## Ideal solubility, freezing-point depression and the binary eutectic

A pure solid in equilibrium with a liquid solution fixes the activity of its own component in that solution. This section derives that activity as a function of temperature, takes its limit near the melting point, extends the limit to a solid that takes up solute, and combines two such curves into a eutectic.

### 1. Premises and conventions

The pressure $p$ is constant throughout. The liquid contains component 1, which crystallises, and component 2, the solute. Their mole fractions in the liquid are $x$ and $y=1-x$. For a metallic melt the mole fractions count atoms.

1. The solid is pure component 1, in a single crystalline phase, until Section 5 relaxes its purity.
2. The chemical potential of component 1 in the liquid is written in the symmetric convention,
$$\mu_1^{l}(T,x)=\mu_1^{l*}(T)+RT\ln(\gamma x),\qquad \gamma\to1\ \text{ as }\ x\to1. \tag{1}$$
The reference state $\mu_1^{l*}(T)$ is the pure liquid at the temperature and pressure of the solution. Below the melting point this is the supercooled liquid.
3. The pure solid melts at $T_m$ with molar enthalpy of fusion $\Delta H_m>0$. The difference $\Delta C_p=C_p^{l}-C_p^{s}$ between the molar heat capacities of pure liquid and pure solid is constant between $T$ and $T_m$.

The symbol $\Delta$ denotes liquid minus solid for pure component 1.

### 2. From equilibrium to the Gibbs energy of fusion

At equilibrium, component 1 has the same chemical potential in both phases:
$$\mu_1^{s*}(T)=\mu_1^{l*}(T)+RT\ln(\gamma x).$$
With $\Delta G(T)=\mu_1^{l*}(T)-\mu_1^{s*}(T)$ this becomes
$$\ln(\gamma x)=-\frac{\Delta G(T)}{RT}. \tag{2}$$
The right-hand side contains properties of pure component 1 alone. The solute enters through $\gamma$.

The temperature dependence of $\Delta G$ follows from that of the enthalpy and entropy of fusion. At constant pressure, $d\Delta H/dT=\Delta C_p$ and $d\Delta S/dT=\Delta C_p/T$. At $T_m$ the pure phases coexist, so $\Delta G(T_m)=0$ and $\Delta S(T_m)=\Delta H_m/T_m$. Integration from $T_m$ to $T$ with constant $\Delta C_p$ gives
$$\Delta H(T)=\Delta H_m+\Delta C_p(T-T_m), \tag{3}$$
$$\Delta S(T)=\frac{\Delta H_m}{T_m}+\Delta C_p\ln\frac{T}{T_m}. \tag{4}$$
Since $\Delta G=\Delta H-T\Delta S$,
$$\Delta G(T)=\Delta H_m\left(1-\frac{T}{T_m}\right)+\Delta C_p\left(T-T_m-T\ln\frac{T}{T_m}\right). \tag{5}$$

Division by $-RT$ turns the first term into
$$-\frac{\Delta H_m}{R}\left(\frac1T-\frac1{T_m}\right)$$
and the second into
$$-\frac{\Delta C_p}{R}\left(1-\frac{T_m}{T}-\ln\frac{T}{T_m}\right)
=\frac{\Delta C_p}{R}\left(\frac{T_m}{T}-1-\ln\frac{T_m}{T}\right),$$
where $\ln(T/T_m)=-\ln(T_m/T)$ was used. Equation (2) therefore reads
$$\boxed{\ln(\gamma x)=-\frac{\Delta H_m}{R}\left(\frac1T-\frac1{T_m}\right)+\frac{\Delta C_p}{R}\left[\frac{T_m}{T}-1-\ln\frac{T_m}{T}\right]} \tag{6}$$

The Gibbs–Helmholtz relation gives the same result by a second route. From $d(\Delta G/T)/dT=-\Delta H/T^2$ and equation (2), the activity $a=\gamma x$ along the equilibrium curve obeys
$$\frac{d\ln a}{dT}=\frac{\Delta H(T)}{RT^2}. \tag{7}$$
Because $a=1$ at $T_m$, integration gives
$$\ln a=\int_{T_m}^{T}\frac{\Delta H_m+\Delta C_p(T'-T_m)}{RT'^2}\,dT',$$
and the elementary integrals of $1/T'^2$ and $1/T'$ reproduce equation (6).

### 3. The ideal solubility curve

Three dimensionless quantities shorten the discussion:
$$\tau=\frac{T_m}{T},\qquad h=\frac{\Delta H_m}{RT_m},\qquad c=\frac{\Delta C_p}{R}.$$
Let $X(T)$ denote the equilibrium activity given by equation (6). Then
$$\ln X=-h(\tau-1)+c\,(\tau-1-\ln\tau). \tag{8}$$
In an ideal liquid $\gamma=1$, so the mole fraction of component 1 at saturation is
$$x=X(T). \tag{9}$$
This is the ideal solubility curve. No property of component 2 appears in it, so two solvents that both form ideal solutions with component 1 dissolve it to the same mole fraction at the same temperature. In a non-ideal liquid the saturation condition is $x=X(T)/\gamma(x,T)$, an implicit equation for $x$. If $\gamma>1$ at saturation, then $x$ lies below $X$; if $\gamma<1$, it lies above.

**Sign of the heat-capacity term.** Let $\varphi(\tau)=\tau-1-\ln\tau$. Then $\varphi(1)=0$ and $\varphi'(\tau)=1-1/\tau$, which is positive for $\tau>1$. Hence $\varphi>0$ below the melting point, and a positive $\Delta C_p$ raises the ideal solubility there. Near $\tau=1$,
$$\varphi(\tau)=\tfrac12(\tau-1)^2+O\big((\tau-1)^3\big), \tag{10}$$
so the heat-capacity term has no influence on the slope of the curve at $T_m$.

**Monotonicity.** Suppose that
$$0\le\Delta C_pT_m<\Delta H_m,\qquad\text{that is,}\qquad 0\le c<h. \tag{11}$$
For $0<T\le T_m$, equation (3) then gives $\Delta H(T)\ge\Delta H_m-\Delta C_pT_m>0$. By equation (7), $X$ rises strictly with temperature up to $X(T_m)=1$. Regrouping equation (8) gives
$$\ln X=-(h-c)(\tau-1)-c\ln\tau.$$
As $T\to0$, $\tau\to\infty$ and the right-hand side tends to $-\infty$. The function defined by equation (8) therefore rises continuously from 0 to 1 as $T$ goes from 0 to $T_m$. This property will establish that the eutectic exists and is unique within the model.

### 4. Freezing-point depression for a pure solid

Near $x=1$ the mole fraction $y$ of solute is small. To expand equation (6) to first order in $y$, the order of $\ln\gamma$ must be known.

Let $\gamma_2$ be the activity coefficient of the solute. Assume that $\ln\gamma_2$ has a finite limit at $y=0$ and that
$$\left|\frac{\partial\ln\gamma_2}{\partial y}\right|\le M$$
for $0\le y\le y_0<1$ and for all temperatures in a neighbourhood of $T_m$. The finite limit expresses Henry's law for the solute.

The Gibbs–Duhem equation at constant $T$ and $p$ is $x\,d\mu_1+y\,d\mu_2=0$. The ideal parts cancel because $x\,d\ln x+y\,d\ln y=dx+dy=0$. What remains is
$$(1-y)\frac{\partial\ln\gamma}{\partial y}+y\frac{\partial\ln\gamma_2}{\partial y}=0.$$
Since $\ln\gamma=0$ at $y=0$, integration gives
$$\ln\gamma=-\int_0^y\frac{y'}{1-y'}\frac{\partial\ln\gamma_2}{\partial y'}\,dy', \tag{12}$$
and the bound on the derivative yields
$$|\ln\gamma|\le\frac{M}{1-y_0}\,\frac{y^2}{2}.$$
Thus $\ln\gamma$ is of second order in $y$, uniformly in temperature near $T_m$. With $\ln x=\ln(1-y)=-y+O(y^2)$,
$$\ln(\gamma x)=-y+O(y^2). \tag{13}$$

Now let $\delta T=T-T_m$. The right-hand side of equation (6) vanishes at $T_m$, and by equation (7) its derivative there is $\Delta H_m/(RT_m^2)$. Therefore
$$-y+O(y^2)=\frac{\Delta H_m}{RT_m^2}\,\delta T+O(\delta T^2).$$
The coefficient of $\delta T$ is nonzero, so on the branch that starts at $T_m$ the shift $\delta T$ is of first order in $y$. Solving for it gives
$$\boxed{\delta T=-K\,y+O(y^2),\qquad K=\frac{RT_m^2}{\Delta H_m}=\frac{T_m}{h}} \tag{14}$$
The constant $K$ depends on component 1 alone. Neither the non-ideality of the liquid nor $\Delta C_p$ enters at this order, because both contribute from second order onwards.

### 5. A solid that takes up solute

Let the solid now contain a mole fraction $y^s$ of component 2 in solid solution. The partition coefficient is defined in mole fractions, at equilibrium and in the dilute limit:
$$k=\lim_{y\to0}\frac{y^s}{y},\qquad y^s=ky+o(y). \tag{15}$$
It is taken to be finite. The chemical potential of component 1 in the solid is
$$\mu_1^s=\mu_1^{s*}(T)+RT\ln\big[\gamma^s(1-y^s)\big],$$
with $\gamma^s\to1$ as $y^s\to0$. The solute in the solid is assumed to satisfy the same regularity condition as in the liquid, so $\ln\gamma^s$ is of second order in $y^s$ by the argument of Section 4.

Equality of the chemical potentials of component 1 gives
$$\ln\frac{\gamma(1-y)}{\gamma^s(1-y^s)}=-\frac{\Delta G(T)}{RT}. \tag{16}$$
To first order the left-hand side is $-y+y^s=-(1-k)y$, and the right-hand side is $\Delta H_m\,\delta T/(RT_m^2)$ as before. Hence
$$\boxed{\delta T=-(1-k)\,\frac{RT_m^2}{\Delta H_m}\,y+o(y)} \tag{17}$$

For $k=0$ equation (14) is recovered to first order. For $0<k<1$ the solute lowers the freezing point by less than it would with a pure solid. For $k>1$ the solid is richer in solute than the liquid and the freezing point rises. For $k=1$ the first-order shift vanishes.

Before $k$ is inserted, the first-order balance reads
$$y-y^s=-\frac{\delta T}{K}.$$
At a given small temperature shift, the difference between the compositions of coexisting liquid and solid is therefore fixed, to first order, by the melting data of component 1. The partition coefficient determines where the two compositions lie, while their separation follows from $K$.

### 6. Two liquidus branches and their eutectic

Consider two components A and B, with melting points $T_B<T_A$, under these further premises:

- the liquid is ideal at all compositions;
- each solid is pure, so $k=0$ for both;
- the solids form no compound;
- condition (11) holds for each component, and the functions of Section 3 are used down to every temperature considered.

Each component in turn plays the part of component 1. This gives two functions, $X_A(T)$ and $X_B(T)$, each equation (8) with the data of its own component.

**Stability of the liquid.** Transfer of a small amount of A from the liquid to pure solid A lowers the Gibbs energy if $\mu_A^l>\mu_A^{s*}$, which means $x_A>X_A(T)$. The same holds for B. Below $T_B$, a liquid that precipitates neither solid must satisfy
$$x_A\le X_A(T),\qquad x_B\le X_B(T). \tag{18}$$
Because $x_A+x_B=1$, such a composition exists if and only if $X_A+X_B\ge1$. The permitted range is
$$1-X_B(T)\le x_A\le X_A(T). \tag{19}$$
Its upper end is the liquidus of A and its lower end is the liquidus of B.

**The eutectic point.** The range shrinks to a single composition when
$$\boxed{X_A(T_E)+X_B(T_E)=1,\qquad x_A^E=X_A(T_E),\quad x_B^E=X_B(T_E)} \tag{20}$$
At $T_B$ the sum is $X_A(T_B)+1>1$. As $T\to0$ it tends to 0. In between it is continuous and strictly increasing, so there is one temperature $T_E$, below both melting points, at which it equals 1.

**Confirmation from the total Gibbs energy.** Let $g$ be the molar Gibbs energy of the liquid minus that of the two pure solids in the same overall proportions, divided by $RT$. By equation (2), $\Delta G_i/(RT)=-\ln X_i$ for each component, so
$$g=x_A\ln\frac{x_A}{X_A}+x_B\ln\frac{x_B}{X_B}. \tag{21}$$
With $x_A=1-x_B$,
$$\frac{dg}{dx_B}=\ln\frac{x_B}{X_B}-\ln\frac{x_A}{X_A},\qquad
\frac{d^2g}{dx_B^2}=\frac1{x_Ax_B}>0.$$
The minimum lies where $x_A/X_A=x_B/X_B$, that is, at $x_i=X_i/(X_A+X_B)$. Its value is
$$g_{\min}=-\ln(X_A+X_B). \tag{22}$$
Below $T_E$ the sum is less than 1, so $g$ is positive at every composition. Any state that contains liquid then has a higher Gibbs energy than the two solids. At $T_E$ the minimum is zero and lies at the composition of equation (20), where liquid and both solids coexist. Above $T_E$ the minimum is negative, and a liquid near that composition is more stable than the pair of solids.

**Influence of $\Delta C_p$.** By Section 3, a larger $\Delta C_p$ of either component raises its $X$ at every temperature below its melting point. The sum in equation (20) then reaches 1 at a lower temperature. Within condition (11), an increase of either heat-capacity difference therefore lowers $T_E$.

**Intersection of the initial tangents.** Equation (14) gives the tangents $T=T_A-K_Ax_B$ and $T=T_B-K_Bx_A$ to the two branches at the pure components. Adding the mole fractions at their intersection gives
$$\frac{T_A-T}{K_A}+\frac{T_B-T}{K_B}=1,$$
and hence
$$T_{\text{tan}}=\frac{T_A/K_A+T_B/K_B-1}{1/K_A+1/K_B}. \tag{23}$$
This temperature uses the first-order law alone, whereas equation (20) uses the full curves.

### 7. Numerical illustration: a model bonding layer of two metals

Consider a model bonding layer between two chips, made of contact metals A and B that satisfy the premises of Section 6. All melting data in the following table are assumed parameters of this model.

| Assumed parameter | A | B |
|---|---:|---:|
| $T_m$ / K | 600 | 500 |
| $\Delta H_m$ / (kJ mol$^{-1}$) | 6 | 8 |
| $\Delta C_p$ / (J mol$^{-1}$ K$^{-1}$) | 2 | 3 |

The products $\Delta C_pT_m$ are 1.20 kJ/mol for A and 1.50 kJ/mol for B. Both are positive and smaller than the corresponding $\Delta H_m$, so condition (11) holds and the eutectic is unique.

The dimensionless parameters are $h_A=$ 1.20, $c_A=$ 0.241, $h_B=$ 1.92 and $c_B=$ 0.361. Equation (8) then gives the two ends of the range (19):

| $T$ / K | Liquidus of B: $x_A=1-X_B$ | Liquidus of A: $x_A=X_A$ |
|---:|---:|---:|
| 500 | 0 | 0.790 |
| 450 | 0.191 | 0.677 |
| 400 | 0.376 | 0.561 |
| 368.7 | 0.486 | 0.486 |

The last row is the numerical solution of $X_A+X_B=1$. The eutectic of the model lies at
$$T_E=368.7\ \text{K},\qquad x_A^E=0.486,\qquad x_B^E=0.514.$$

With both $\Delta C_p$ set to zero and the other data unchanged, the same condition gives 373.0 K. The positive heat-capacity differences thus lower the eutectic temperature by 4.2 K, in the direction derived in Section 6.

The initial slopes follow from equation (14): $K_A=$ 499 K and $K_B=$ 260 K per unit mole fraction of solute. Their tangents meet at $T_{\text{tan}}=$ 363.4 K, which is 5.3 K below the intersection of the full liquidus curves. For this model, then, the intersection of the initial tangents underestimates $T_E$.

The tangent at pure A runs clearly below its liquidus branch, whereas the tangent at pure B stays close to its own, so the low intersection comes mainly from component A. The plot shows the full liquidus and the initial tangents, each drawn up to its intersection, against the liquid composition for the melting data in the table above. The horizontal line marks $T_E=$ 368.7 K, where the two liquidus branches meet.

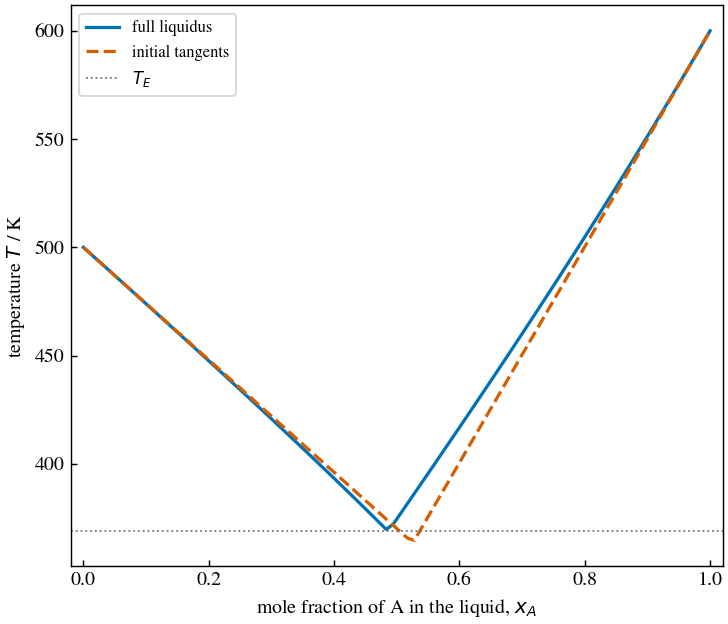

